\section*{Ramped positive-bias stress: how the shift responds}

\subsection*{Setting and question}

Model system: an n-channel transistor with an $\mathrm{HfO_2}$ gate dielectric. Source, drain and body are grounded. The gate voltage $V\ge 0$ rises linearly from zero at the rate $R=dV/dt>0$. The threshold-voltage shift $\Delta V$ is counted positive upwards and is zero before stress.

The readings below are assumed for the model transistor.

\begin{center}
\begin{tabular}{lccc}
Ramp & $R$ (V/s) & $V$ at reading (V) & $\Delta V$ (mV)\\
\hline
slow & 0.1 & 1.6 & 15\\
slow & 0.1 & 2.0 & 40\\
fast & 1 & 2.0 & 25
\end{tabular}
\end{center}

The reference case is the slow ramp from zero to 2.0 V, with a shift of 40 mV. One condition at a time is changed. In which direction does the result move, and by how much?

\begin{enumerate}
\item The ramp rate is lowered to 0.00625 V/s.
\item The end voltage is raised to 2.2 V at the same ramp rate.
\item The end voltage is raised to 2.2 V at the same ramp duration.
\item The ramp starts at 1.6 V instead of zero.
\item The end voltage is held for 2 s before the reading.
\item The voltage is ramped back to zero at the same rate before the reading.
\item The shift is fixed at 40 mV and the rate is raised to 1 V/s; the voltage at which the shift is reached is sought.
\item The fast-ramp reading is 24 mV instead of 25 mV; the exponents are sought.
\end{enumerate}

\subsection*{Premises}

\begin{itemize}
\item Constant stress from the unstressed state gives
\begin{equation}
\Delta V=A\,V^{m}t^{n},\qquad A>0,\quad m>0,\quad 0<n<1,
\label{eq:const}
\end{equation}
with the same $A$, $m$ and $n$ at every voltage used.
\item The damage rate $d(\Delta V)/dt$ depends on the present shift and the present voltage alone. The path by which the shift was reached does not matter.
\item Temperature is constant, and taking a reading adds no stress and removes no shift.
\end{itemize}

With $V$ in volts and $t$ in seconds, $A$ has the unit $\mathrm{V}^{1-m}\,\mathrm{s}^{-n}$. It cancels from every ratio below.

\subsection*{From constant stress to a ramp}

Differentiate (\ref{eq:const}) at fixed $V$, then eliminate $t=(\Delta V/AV^m)^{1/n}$:
\begin{equation}
\frac{d(\Delta V)}{dt}=n\,A^{1/n}\,V^{m/n}\,(\Delta V)^{1-1/n}.
\label{eq:rate}
\end{equation}
By the second premise this rate law also holds while $V$ varies. Define the damage variable $D=(\Delta V)^{1/n}$. The chain rule gives
\begin{equation}
\frac{dD}{dt}=\frac1n(\Delta V)^{1/n-1}\frac{d(\Delta V)}{dt}=A^{1/n}\,V^{m/n}.
\label{eq:D}
\end{equation}
The right side no longer contains the shift, so contributions to $D$ add. Starting from $D=0$,
\begin{equation}
\Delta V=A\left[\int_0^{t}V(t')^{m/n}\,dt'\right]^{n}.
\label{eq:wave}
\end{equation}

For the ramp, $dt'=dV'/R$:
\begin{equation}
\int_0^{t}V(t')^{m/n}dt'=\frac1R\int_0^{V}V'^{\,m/n}\,dV'
=\frac{V^{1+m/n}}{R\,(1+m/n)}.
\end{equation}
Raising this to the power $n$ gives the result:
\begin{equation}
\boxed{\;\Delta V=\frac{A\,V^{m+n}}{\left[R\,(1+m/n)\right]^{n}}\;}
\label{eq:ramp}
\end{equation}

Two forms of it speed up the reasoning. First, let $p=1+m/n$ and let $t_r=V/R$ be the ramp duration. Then
\begin{equation}
\Delta V=A\,V^{m}t_{\rm eq}^{\,n},\qquad t_{\rm eq}=\frac{t_r}{p}.
\label{eq:teq}
\end{equation}
The ramp does the same damage as constant stress at its end voltage for the shorter time $t_{\rm eq}$. Second, at fixed $A$, $m$ and $n$,
\begin{equation}
d\ln\Delta V=(m+n)\,d\ln V-n\,d\ln R .
\label{eq:log}
\end{equation}
The voltage exponent of a ramp is $m+n$, because a higher end voltage at fixed rate also means a longer ramp.

\subsection*{Exponents from the two ramps}

At a common voltage, (\ref{eq:ramp}) gives the rate exponent:
\begin{equation}
n=\frac{\ln(\Delta V_{\rm slow}/\Delta V_{\rm fast})}{\ln(R_{\rm fast}/R_{\rm slow})}
=0.204.
\label{eq:n}
\end{equation}
Two voltages on the slow ramp give the logarithmic slope:
\begin{equation}
s=m+n=\frac{\ln(\Delta V_2/\Delta V_1)}{\ln(V_2/V_1)}=4.40.
\label{eq:s}
\end{equation}
Hence
\begin{equation}
m=s-n=4.19,\qquad p=\frac{s}{n}=21.5.
\end{equation}

Taking $s$ itself for $m$ would overstate $m$ by $n$. One reading per ramp at a common voltage gives $n$ but leaves $m$ open: for any $m$, a suitable $A$ reproduces both readings. The second voltage removes this freedom.

For quick estimates, the values satisfy
\begin{equation}
\tfrac15<n<\tfrac14,\qquad 4<m<s<5,\qquad 21<p<22 .
\label{eq:bounds}
\end{equation}
The reference ramp lasts $t_r=20.0$ s, and $t_{\rm eq}=0.929$ s.

\subsection*{Change 1: slower ramp}

\textbf{Reasoning.} The device spends longer at every voltage, so the shift rises. The rate falls by a factor of 16, so $D$ grows by 16 and the shift by $16^n$. Since $n<1/4$, the factor is below $16^{1/4}=2$. Since $n>1/5$ and $(3/2)^5<16$, it is above $3/2$.

\textbf{Calculation.}
\begin{equation}
\frac{\Delta V'}{\Delta V}=\left(\frac{R}{R'}\right)^{n}=1.76.
\end{equation}
The shift becomes 70.4 mV.

\subsection*{Change 2: higher end voltage, same rate}

\textbf{Reasoning.} The ramp repeats the reference ramp and then adds a section at still higher voltage. The shift rises. The voltage grows by one tenth, and $s>4$. Bernoulli's inequality, $(1+x)^s>1+sx$ for $x>0$ and $s>1$, puts the factor above $1+4/10=7/5$.

\textbf{Calculation.}
\begin{equation}
\frac{\Delta V'}{\Delta V}=\left(\frac{V'}{V}\right)^{m+n}=1.52.
\end{equation}
The shift becomes 60.8 mV.

\subsection*{Change 3: higher end voltage, same duration}

\textbf{Reasoning.} At every fraction of the ramp duration the voltage is one tenth higher, so the shift rises. The stress time does not grow, so the rise is smaller than in change 2. By (\ref{eq:teq}), $t_{\rm eq}$ is unchanged and the factor $V^m$ alone responds. Since $m>4$, Bernoulli's inequality again puts the factor above $7/5$.

\textbf{Calculation.} The rate must rise in proportion to the end voltage, $R'/R=V'/V$:
\begin{equation}
\frac{\Delta V'}{\Delta V}
=\left(\frac{V'}{V}\right)^{m+n}\left(\frac{R'}{R}\right)^{-n}
=\left(\frac{V'}{V}\right)^{m}=1.49.
\end{equation}
The shift becomes 59.6 mV. Changes 2 and 3 differ by the factor $(V'/V)^n=1.020$, which is the effect of the ramp duration.

\subsection*{Change 4: ramp started at a higher voltage}

\textbf{Reasoning.} A part of the stress is removed, so the shift falls. The missing part covers $4/5$ of the ramp duration, but it is the low-voltage part. Up to the voltage $V_s$, the reference ramp has collected the fraction $(V_s/V)^p$ of its final $D$. Here $V_s/V=4/5$ and $p>21$, so this fraction is below $(4/5)^{21}<1/100$. For $0<x<1$ and $0<n<1$, $(1-x)^n>1-x$; the shift therefore falls by less than one hundredth.

\textbf{Calculation.} The lower limit of the voltage integral becomes $V_s$:
\begin{equation}
\frac{\Delta V'}{\Delta V}=\left[1-\left(\frac{V_s}{V}\right)^{p}\right]^{n}=0.9983.
\end{equation}
The shift falls by 0.17\%, although the ramp duration falls by 80\%.

\subsection*{Change 5: hold at the end voltage}

\textbf{Reasoning.} Stress is added, so the shift rises. The hold lasts one tenth of the ramp duration, but it must be compared with $t_{\rm eq}=t_r/p$. The effective time grows by the factor $1+p/10$, which lies between 3 and 4 because $21<p<22$. The shift factor is therefore above $3^{1/5}$, which exceeds $6/5$ because $(6/5)^5<3$. It is below $4^{1/4}=\sqrt2$.

\textbf{Calculation.} For a hold time $t_h$, (\ref{eq:wave}) adds $V^{m/n}t_h$ to the integral:
\begin{equation}
\frac{\Delta V'}{\Delta V}=\left(1+\frac{t_h}{t_{\rm eq}}\right)^{n}
=\left(1+\frac{p\,t_h}{t_r}\right)^{n}=1.26.
\end{equation}
The shift becomes 50.6 mV. A waiting time between the end of the ramp and the reading, with the gate voltage still applied, thus belongs in the stress integral.

\subsection*{Change 6: ramp back to zero}

\textbf{Reasoning.} Rate (\ref{eq:rate}) is positive for every $V>0$. The shift goes on rising while the voltage falls. The return passes each voltage at the same speed as the outward ramp, so it adds the same amount of $D$. Doubling $D$ does not double the shift: the factor is $2^n$. It lies above $8/7$, because $(8/7)^5<2$, and below $6/5$, because $(6/5)^4>2$.

\textbf{Calculation.}
\begin{equation}
\frac{\Delta V'}{\Delta V}=2^{n}=1.15.
\end{equation}
The shift becomes 46.1 mV. The outward ramp produces 40 mV and the return adds 6.08 mV: equal additions to $D$ give unequal additions to $\Delta V$.

The shift soon levels off once the voltage is ramped back, whereas it keeps climbing if the end voltage is held. The curves show $\Delta V$ against time for the reference ramp to 2.0 V at 0.1 V/s, followed either by the return to zero at the same rate or by a hold as long as that return. They coincide up to the end of the outward ramp.

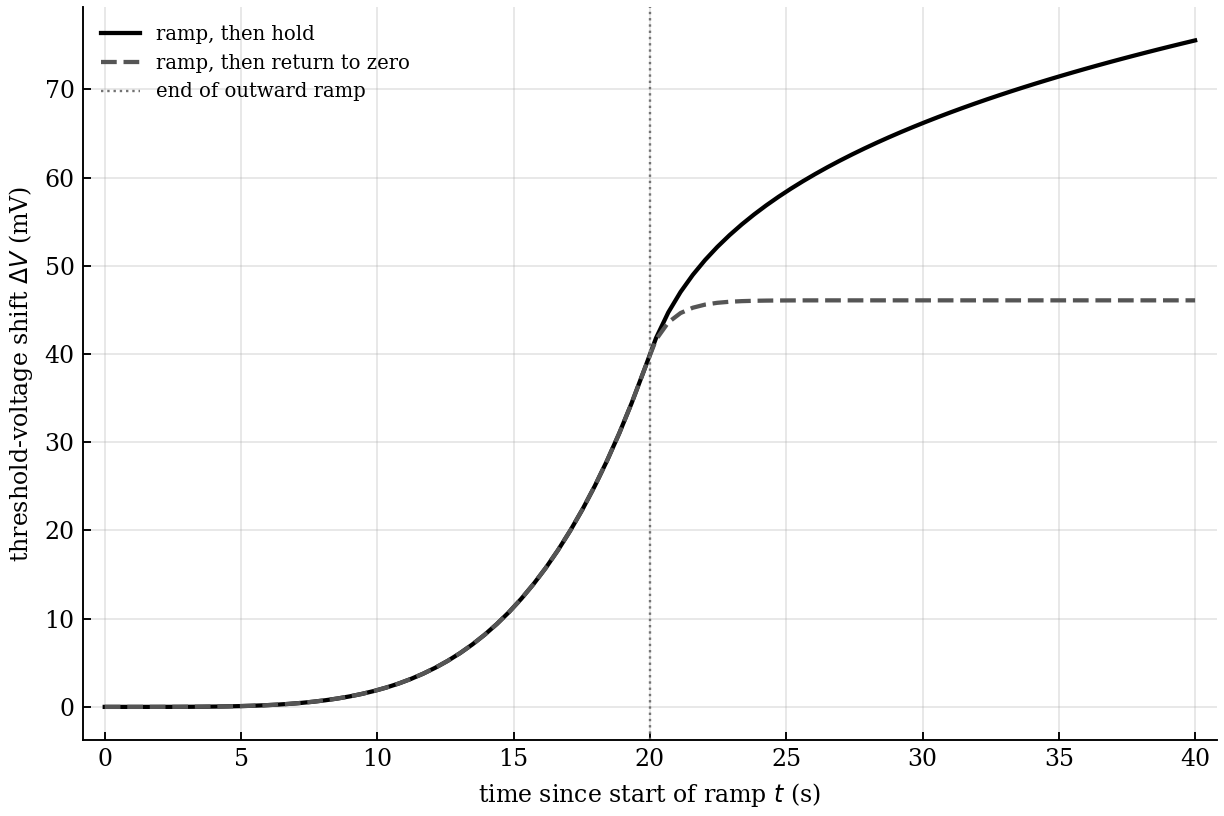

\subsection*{Change 7: fixed shift, faster ramp}

\textbf{Reasoning.} A faster ramp leaves less time at each voltage. It must climb further to reach the same shift, so the required voltage rises. Setting $d\ln\Delta V=0$ in (\ref{eq:log}) gives
\begin{equation}
\frac{d\ln V}{d\ln R}=\frac{n}{m+n}=\frac1p .
\end{equation}
The rate grows tenfold, so the voltage grows by $10^{1/p}$. Since $p<22$ and $(11/10)^{22}<10$, the rise is more than one tenth. Since $p>21$ and $(9/8)^{21}>10$, it is less than one eighth.

\textbf{Calculation.}
\begin{equation}
V'=V\left(\frac{R'}{R}\right)^{1/p}=2.23\ \mathrm{V}.
\end{equation}
The voltage rises by 11.3\% from 2.0 V. This uses the first premise up to the new voltage.

\subsection*{Change 8: a different fast-ramp reading}

\textbf{Reasoning.} A lower fast-ramp shift means a stronger dependence on rate, so $n$ rises. The slope $s$ comes from the slow ramp and stays fixed. Since $m=s-n$, the exponent $m$ falls by the amount that $n$ gains. This amount is $\ln(25/24)/\ln 10$. The numerator lies between $1/25$ and $1/24$, and the denominator between 2 and $5/2$. The gain is therefore between $2/125$ and $1/48$.

\textbf{Calculation.}
\begin{equation}
n'-n=\frac{\ln(\Delta V_{\rm fast}/\Delta V'_{\rm fast})}{\ln(R_{\rm fast}/R_{\rm slow})}=0.0177.
\end{equation}
The new exponents are $n'=0.222$ and $m'=4.17$. In relative terms $n$ rises by 8.7\% and $m$ falls by 0.42\%. The equivalent time $t_{\rm eq}=t_r\,n/s$ is proportional to $n$ at fixed $s$, so it rises by the same percentage as $n$.

\subsection*{Answers}

\begin{center}
\begin{tabular}{llc}
Change & Response & Factor\\
\hline
1. slower ramp & shift rises & 1.76\\
2. higher end voltage, same rate & shift rises & 1.52\\
3. higher end voltage, same duration & shift rises & 1.49\\
4. higher start voltage & shift falls & 0.9983\\
5. hold at end voltage & shift rises & 1.26\\
6. ramp back to zero & shift rises & 1.15\\
7. faster ramp, fixed shift & required voltage rises & 1.11\\
8. lower fast-ramp reading & $n$ rises & 1.09\\
 & $m$ falls & 0.996
\end{tabular}
\end{center}

All factors belong to the model transistor and follow from its three assumed readings. Changes 1 to 7 share one procedure: find how the stress integral in (\ref{eq:wave}) changes, then raise its ratio to the power $n$, or solve for the voltage if the shift is fixed.